PROBLEM: THE STATIC BLOCK OF THE UPFOLDED DYSON EQUATION

The π system of ethylene is modelled by two sites with one orthonormal orbital each and two electrons:

H = −t ∑σ (c₁σ†c₂σ + c₂σ†c₁σ) + A ∑ᵢ (nᵢ↑ − ½)(nᵢ↓ − ½) + B (n₁ − 1)(n₂ − 1).

Here nᵢ = nᵢ↑ + nᵢ↓, and the common site energy is chosen so that the spectrum of G is symmetric about ω = 0. The assumed parameters are t = 2.5 eV, A = 11 eV and B = 7.5 eV.

(a) Derive the upfolded form of the Dyson equation.
(b) Locate the assumption that its one-particle block is the Hartree–Fock matrix.
(c) Derive the first correction when this assumption is dropped.
(d) Evaluate the correction for the model.

Conventions: ω is an energy, the temperature is zero and the ground state is nondegenerate. Removal poles are E = E₀(N) − Eₙ(N−1), and addition poles are E = Eₙ(N+1) − E₀(N).

SOLUTION

(a) Upfolded form (5 marks)

In a finite orbital basis the Lehmann representation is

G(ω) = ∑ₙ φₙφₙ†/(ω − Eₙ),

where φₙ is the Dyson orbital of pole n. The anticommutator {cᵢ, cⱼ†} = δᵢⱼ gives ∑ₙ φₙφₙ† = 1. The matrix Φ with columns φₙ therefore has orthonormal rows, and further rows complete it to a unitary matrix W. Define

M = W diag(Eₙ) W† = ( F, U ; U†, K ).

Its eigenvectors are the columns (φₙ, yₙ) of W. The lower row of Mv = Ev gives y = (E − K)⁻¹U†φ when E is not an eigenvalue of K. Inserting this in the upper row gives

[F + Σ(E)]φ = Eφ, with Σ(ω) = U(ω − K)⁻¹U†.

Normalisation of the full vector gives

1 = φ†φ + φ†U(E − K)⁻²U†φ = φ†[1 − Σ′(E)]φ.

With φ = √Z φ̂ and φ̂†φ̂ = 1, this is Z = φ†φ = 1/[1 − φ̂†Σ′(E)φ̂].

For any Hermitian M of this block form, the upper-left block of (ω − M)⁻¹ is [ω − F − Σ(ω)]⁻¹. An eigenvalue is a pole of G if it has an eigenvector with φ ≠ 0. An eigenvector with φ = 0 contributes nothing to G.

(b) Where the assumption enters (4 marks)

The elimination in (a) holds for any Hermitian F. The assumption enters when F is given a value. From the definition of M,

F = ∑ₙ Eₙφₙφₙ†, that is, Fᵢⱼ = ⟨{[cᵢ, H], cⱼ†}⟩,

with the average taken in the correlated ground state. For spin ↑ in the model,

[c₁, H] = −t c₂ + A c₁(n₁↓ − ½) + B c₁(n₂ − 1),
{[c₁, H], c₂†} = −t − B c₂†c₁.

Hence F₁₂ = −t − Bp, with p = ⟨c₂†c₁⟩. The diagonal element is F₁₁ = A(⟨n₁↓⟩ − ½) + B(⟨n₂⟩ − 1) = 0, because each site holds half an electron per spin.

Let g and u be the even and odd combinations of the site orbitals. The restricted Hartree–Fock determinant g² has p = ½. Setting F equal to the Hartree–Fock matrix F⁰ thus replaces the correlated p by ½. In the g channel,

F⁰ = −t − B/2.

(c) First correction (7 marks)

Ground state. In the basis g², u² the two-electron Hamiltonian has diagonal elements −B/2 − 2t and −B/2 + 2t. The off-diagonal element is Δ = (A − B)/2. With R = √(4t² + Δ²),

E₀ = −B/2 − R,
ground state = c|g²⟩ − s|u²⟩,
s² = ½(1 − 2t/R), c² = 1 − s².

The spin-↑ occupations of g and u are c² and s², so p = (c² − s²)/2 = ½ − s². The change of the static block is

δF = F − F⁰ = B s².

Poles. With one or three electrons the interaction terms sum to zero. Removing g↑ leaves one electron in g, with energy −t. Adding g↑ reaches the u² component and gives gu², with energy +t. Hence

ω₋ = t − B/2 − R, with weight c²,
ω₊ = t + B/2 + R, with weight s².

Upfolded matrix. Completing the row (c, s) by (−s, c) gives

F = c²ω₋ + s²ω₊ = −t − tB/R,
U = cs(ω₊ − ω₋) = Δ(1 + B/(2R)),
K = s²ω₋ + c²ω₊ = 3t + tB/R.

The first line equals F⁰ + Bs², in agreement with (b).

Shift of the pole. Keep U and K, and change the one-particle block from F⁰ to F. For a simple eigenvalue with normalised eigenvector (φ, y), first-order perturbation theory gives

δE = φ†δFφ = Z φ̂†δFφ̂.

The satellite part y does not feel the change, which is why Z appears. For the removal pole Z = c², so

δω₋ = B c²s² = BΔ²/(4R²).

If A and B are both multiplied by λ, the leading term for small λ is λ³BΔ²/(16t²). The correction starts at third order in the repulsion.

(d) Size in the ethylene model (4 marks)

Δ = 1.75 eV
R = 5.30 eV
s² = 0.0281
F⁰ = −6.250 eV
δF = 0.211 eV
U = 2.99 eV
K = 11.0 eV

Removal pole with F⁰ in the upper block: -6.7521 eV
Removal pole with F in the upper block: -6.5474 eV
Full shift: 0.2047 eV
First-order shift Bc²s²: 0.2046 eV
Leading term BΔ²/(16t²): 0.2297 eV

The first-order shift falls short of the full shift by a fraction 3.2 × 10⁻⁴. The leading term in the repulsion is larger than the full shift, because it replaces R² by 4t².

The leading term follows the full shift at weak repulsion and rises further and further above it as the repulsion grows. Both are plotted against the common factor λ that multiplies A = 11 eV and B = 7.5 eV, with t = 2.5 eV held fixed; the vertical line at λ = 1 marks the ethylene model.

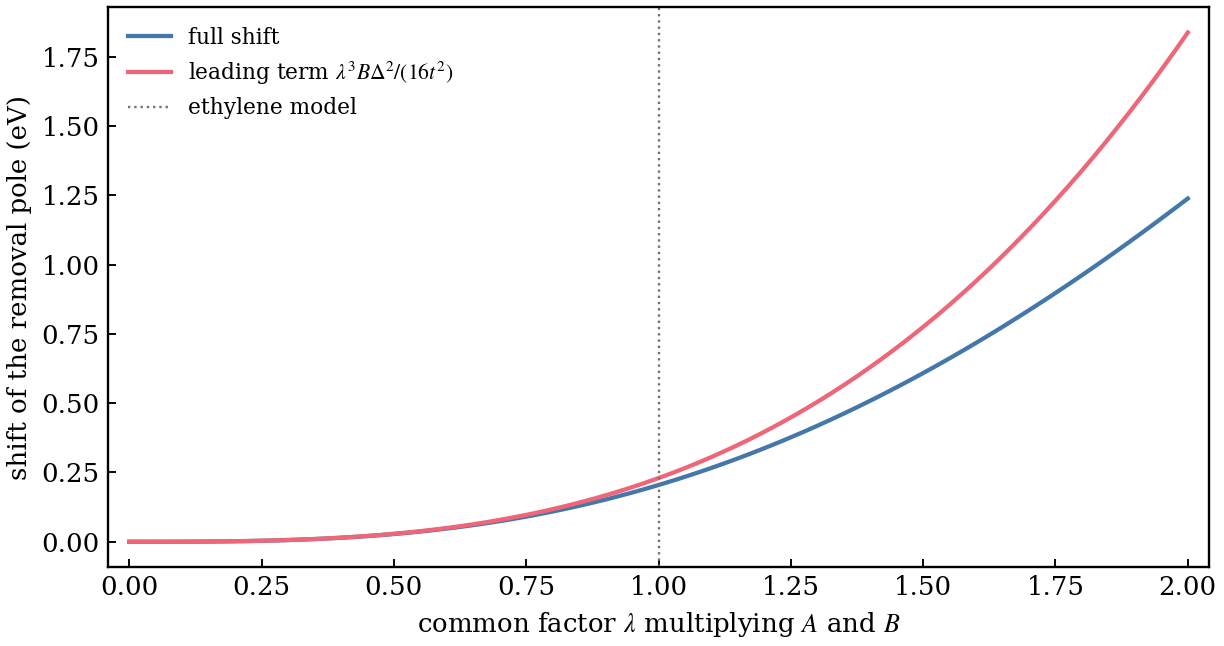

The shift is positive, so the Hartree–Fock block places the removal pole too low and makes the ionisation energy too large. In the u channel all poles change sign and the weights stay the same, so M changes sign up to the free sign of U. The lowest addition pole therefore moves down by the same amount. The gap between removal and addition,

−2ω₋ = 2(R + B/2 − t) = 13.09 eV,

is smaller by 0.409 eV than the gap obtained with F⁰.

Final answer: dropping the assumption F = F⁰ adds δF = Bs² to the one-particle block of the g channel and, to first order in δF, raises the removal pole by Bc²s² = 0.205 eV in this model.